**Polarisability of the Coulomb ground state in D dimensions**

**1. Premises and units**

One particle of charge −e and isotropic mass m moves in D dimensions, where D is an integer with D ≥ 2. It is attracted by a fixed charge +e at the origin. The medium has relative permittivity ε, and a uniform static field F points along +x. The interaction is taken as 1/r for every D, with r the D-dimensional distance. The Hamiltonian is

H = −(ħ²/2m) ∇² − e²/(4πε₀ε r) + eF x.

The last term is the potential energy of the charge −e in the field F. Spin is left out because no term acts on it.

Lengths are measured in a and energies in W, where

a = 4πε₀ε ħ²/(m e²),  W = ħ²/(m a²) = e²/(4πε₀ε a).

With the dimensionless field f = eFa/W, division by W gives

H/W = H₀ + f x,  H₀ = −½∇² − 1/r.

From here to the end of section 6 all quantities are dimensionless, except in the exciton paragraph of section 5. The ground-state energy is expanded as a formal power series in f,

E(f) = E₀ + f E₁ + f² E₂ + …,

and the polarisability α is defined by its quadratic term, −½αf². Hence α = −2E₂. Convergence of the series is not assumed.

**2. The unperturbed ground state**

Set κ = 2/(D−1). The claim is that the ground state of H₀ is, up to normalisation,

ψ₀ = exp(−κr),  E₀ = −κ²/2 = −2/(D−1)².

Let φ be a real, smooth function of compact support, and let n = **r**/r be the radial unit vector. Since ∇·n = (D−1)/r,

∇·(n φ²) = (D−1) φ²/r + 2φ ∂φ/∂r.

Integrate this over all space outside a small sphere about the origin. The flux through the sphere vanishes with its radius, because its area scales as the radius to the power D−1 and D ≥ 2. Therefore

∫ φ ∂φ/∂r dV = −((D−1)/2) ∫ φ²/r dV.  (1)

Now expand a square and use (1) with κ(D−1)/2 = 1:

½∫ |∇φ + κnφ|² dV
= ½∫ |∇φ|² dV + κ∫ φ ∂φ/∂r dV + (κ²/2)∫ φ² dV
= ½∫ |∇φ|² dV − ∫ φ²/r dV + (κ²/2)∫ φ² dV.

The last line is the expectation form of H₀ + κ²/2. Call it Q[φ]. Since ∇φ + κnφ = exp(−κr) ∇(exp(κr) φ), the identity reads

Q[φ] = ½∫ ψ₀² |∇χ|² dV,  χ = φ/ψ₀.  (2)

Equation (1) and the Cauchy–Schwarz inequality bound ∫ φ²/r dV by κ‖φ‖‖∇φ‖. Both sides of (2) therefore extend by continuity to all φ for which φ and ∇φ are square integrable. For complex φ, the real and imaginary parts are treated separately.

The right side of (2) is non-negative, so no state has energy below −κ²/2. It vanishes if and only if χ is constant, that is, if φ is a multiple of ψ₀. This function is square integrable, so it is the ground state, and the ground state is non-degenerate.

**3. The equations of first and second order**

Write the perturbed state as ψ₀ + fψ₁ + f²ψ₂ + …, with ψ₁ orthogonal to ψ₀. Angle brackets ⟨…⟩ denote the average over the normalised density ψ₀²/∫ψ₀² dV. Collecting powers of f in the Schrödinger equation gives

(H₀ − E₀)ψ₁ = (E₁ − x)ψ₀,
(H₀ − E₀)ψ₂ = (E₁ − x)ψ₁ + E₂ψ₀.

Take the inner product of each equation with ψ₀. The left sides vanish because H₀ is symmetric and H₀ψ₀ = E₀ψ₀. The first equation gives E₁ = ⟨x⟩, which is zero because ψ₀² is even in x. The second then gives

E₂ = ∫ ψ₀ x ψ₁ dV / ∫ ψ₀² dV.  (3)

It remains to solve

(H₀ − E₀)ψ₁ = −x ψ₀.  (4)

Two square-integrable solutions of (4) in the domain of H₀ differ by a solution of the homogeneous equation, which by section 2 is a multiple of ψ₀. Orthogonality to ψ₀ removes this freedom.

**4. Reduction to a radial equation**

The source in (4) is x times a radial function. This suggests the form ψ₁ = x u(r). For such a product,

∇²(xu) = x∇²u + 2 ∂u/∂x
= x[u″ + (D−1)u′/r] + 2x u′/r
= x[u″ + (D+1)u′/r].

Primes denote derivatives with respect to r. Equation (4) becomes, after division by x,

−½[u″ + (D+1)u′/r] − u/r + (κ²/2)u = −exp(−κr).

Put u = g(r) exp(−κr). Then

u′ = (g′ − κg) exp(−κr),
u″ = (g″ − 2κg′ + κ²g) exp(−κr).

The two terms in κ²g cancel, and the common exponential drops out:

−½g″ + κg′ − (D+1)g′/(2r) + [κ(D+1)/2 − 1] g/r = −1.

By the definition of κ,

κ(D+1)/2 − 1 = (D+1)/(D−1) − 1 = 2/(D−1) = κ.

The equation to solve is therefore

−½g″ + κg′ − (D+1)g′/(2r) + κg/r = −1.  (5)

**5. Solution and second-order energy**

Try a linear polynomial, g = c₀ + c₁r. Substitution in (5) gives

2κc₁ + [κc₀ − (D+1)c₁/2]/r = −1.

The constant term and the coefficient of 1/r must match separately:

c₁ = −1/(2κ),  c₀ = (D+1)c₁/(2κ) = −(D+1)/(4κ²).

Hence

ψ₁ = −x [ (D+1)/(4κ²) + r/(2κ) ] exp(−κr).  (6)

This function and its gradient are square integrable. Its gradient is bounded near the origin, so the flux through a shrinking sphere vanishes and no point source is hidden at r = 0. The function is odd in x and therefore orthogonal to ψ₀. It is the required first-order state.

By rotational symmetry the angular average of x² is r²/D. Equations (3) and (6) then give

α = −2E₂ = (2/D) [ (D+1)⟨r²⟩/(4κ²) + ⟨r³⟩/(2κ) ].  (7)

The radial volume element is proportional to r^(D−1) dr. The moments follow from the gamma integral:

⟨r^k⟩ = ∫ r^(D−1+k) exp(−2κr) dr / ∫ r^(D−1) exp(−2κr) dr = Γ(D+k)/[Γ(D)(2κ)^k],

where both integrals run from 0 to ∞. In particular,

⟨r⟩ = D/(2κ),
⟨r²⟩ = D(D+1)/(4κ²),
⟨r³⟩ = D(D+1)(D+2)/(8κ³).

Insert the last two in (7):

α = (D+1)²/(8κ⁴) + (D+1)(D+2)/(8κ⁴)
= (D+1)(2D+3)/(8κ⁴).

With 1/κ = (D−1)/2 this becomes

**α = (D−1)⁴ (D+1)(2D+3)/128.**  (8)

For D = 3 the result is α = 9/2. For D = 2, with the field in the plane of motion, it is α = 21/128. In units of the same a, the three-dimensional value is larger by the factor 192/7.

The plot below shows α from (8) on a logarithmic scale for D = 2 to 6, in units of the same a. Only the points at integer D have a meaning here, and the line through them continues (8) as a guide to the eye. The polarisability rises steeply with dimension, from 0.164 at D = 2 to 513 at D = 6.

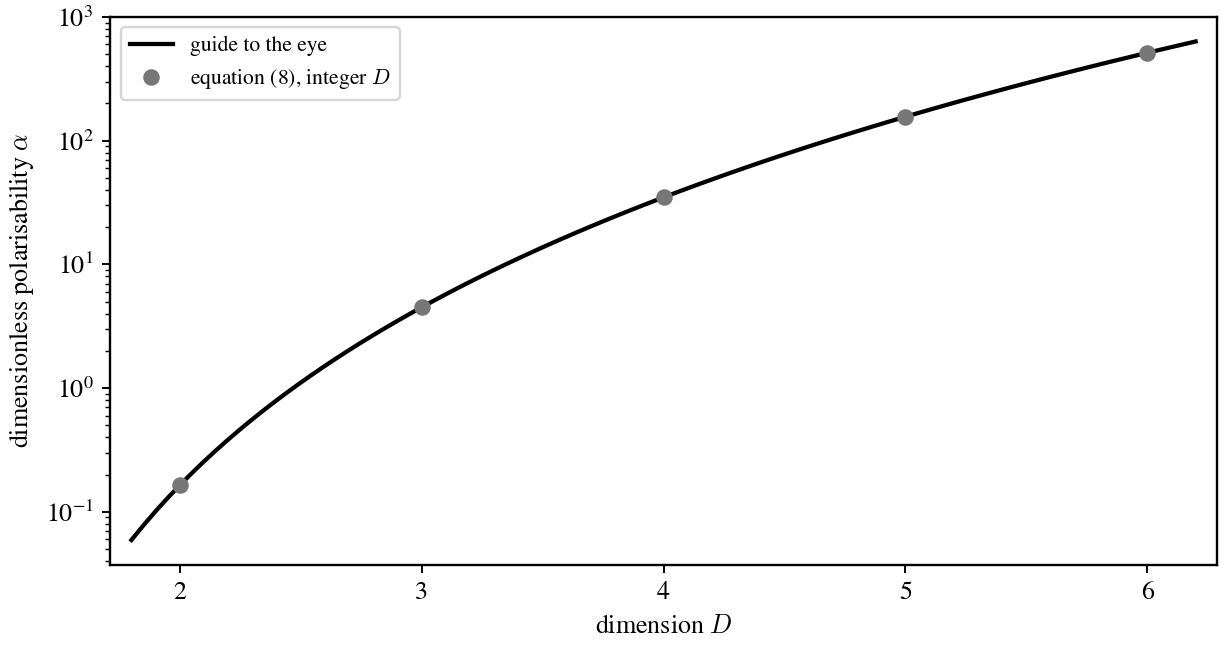

The two-dimensional value also applies to an exciton whose electron and hole move in one plane with isotropic masses and attract each other by the same 1/r law. The kinetic energy separates into a centre-of-mass part and a relative part with the reduced mass. The field energy is eF(x_e − x_h), which contains the relative coordinate alone. The relative Hamiltonian is then the H of section 1, with m replaced by the reduced mass.

**6. Check by a minimum principle**

A minimum principle gives lower bounds on α and a check of (8). For real φ with φ and ∇φ square integrable and xψ₀ as source, define

J[φ] = { Q[φ] + 2∫ φ x ψ₀ dV } / ∫ ψ₀² dV.

Set φ = ψ₁ + η. The terms linear in η add up to 2∫ η[(H₀ − E₀)ψ₁ + xψ₀] dV, which is zero by (4). Equation (4) also gives Q[ψ₁] = −∫ ψ₁xψ₀ dV, so J[ψ₁] = E₂. Thus

J[φ] = E₂ + Q[η]/∫ ψ₀² dV ≥ E₂.  (9)

Every trial function gives a lower bound −2J[φ] on α.

By (2), a trial function φ = χψ₀ has

J = ⟨½|∇χ|² + 2xχ⟩.

First take χ = cx. Then J = c²/2 + 2c⟨x²⟩, whose minimum lies at c = −2⟨x²⟩ and equals −2⟨x²⟩². With ⟨x²⟩ = (D+1)/(4κ²),

α ≥ 4⟨x²⟩² = (D+1)²/(4κ⁴).

The ratio of this bound to (8) is 2(D+1)/(2D+3), which is 8/9 for D = 3 and 6/7 for D = 2.

Next take χ = x(c₀ + c₁r), with both coefficients free. Writing g = c₀ + c₁r,

∇χ = g e_x + x g′ n,
|∇χ|² = g² + 2x²gg′/r + x²g′²,

where e_x is the unit vector along x. Averaging over angles and inserting the moments gives

J = c₀²/2 + (D+1)c₀c₁/(2κ) + (D+1)(D+3)c₁²/(8κ²) + (D+1)c₀/(2κ²) + (D+1)(D+2)c₁/(4κ³).

The derivatives with respect to c₀ and c₁ vanish when

c₀ + (D+1)c₁/(2κ) = −(D+1)/(2κ²),
c₀ + (D+3)c₁/(2κ) = −(D+2)/(2κ²).

In the second line a common factor (D+1)/(2κ) has been divided out. Subtracting the first line from the second gives c₁/κ = −1/(2κ²), so c₁ = −1/(2κ). The first line then gives c₀ = −(D+1)/(4κ²). These are the coefficients in (6). At a stationary point J is half of its linear part, so

J = (D+1)c₀/(4κ²) + (D+1)(D+2)c₁/(8κ³)
= −(D+1)(2D+3)/(16κ⁴).

Then α = −2J reproduces (8).

**7. Return to physical units**

The quadratic energy shift is −½αf²W. With f = eFa/W it equals −½α_ph F², where

α_ph = α e²a²/W = 4πε₀ε a³ α.  (10)

Since a is proportional to ε/m, α_ph scales as ε⁴/m³ at fixed D. The induced dipole moment is −dE/dF = α_ph F to first order in the field. As dE/dF = e⟨x⟩_F, where ⟨x⟩_F is the mean position in the perturbed state, the electron is displaced by

⟨x⟩_F = −α_ph F/e.

**8. Illustration: a planar model of a delta-doped donor in Si**

The model treats one donor from a delta-doped sheet. The donor and its electron lie in the same plane, and the electron moves strictly within that plane. One valley with an isotropic in-plane mass is retained. The assumed mass is m = 0.2 mₑ, with mₑ the free-electron mass. The permittivity of Si is assigned to the space on both sides of the plane. Its compiled value is ε = 11.7 at 300 K (Ioffe Institute). The field F = 10⁶ V/m is the macroscopic field in the medium and lies in the plane.

The units of section 1 become

a = 3.10 nm,  W = 39.8 meV.

For D = 2 the unperturbed binding energy is 2W = 79.5 meV. The dimensionless field is f = 0.0779. Equation (10) with α = 21/128 gives

α_ph = 6.34 × 10⁻³⁶ C m²/V,

or α_ph/e = 39.5 nm²/V. The field displaces the mean electron position by 0.0395 nm against the field direction. The second-order energy shift is

−½α_ph F² = **−0.0198 meV**.

These values belong to the stated planar model, since they rest on its assumed mass and uniform permittivity.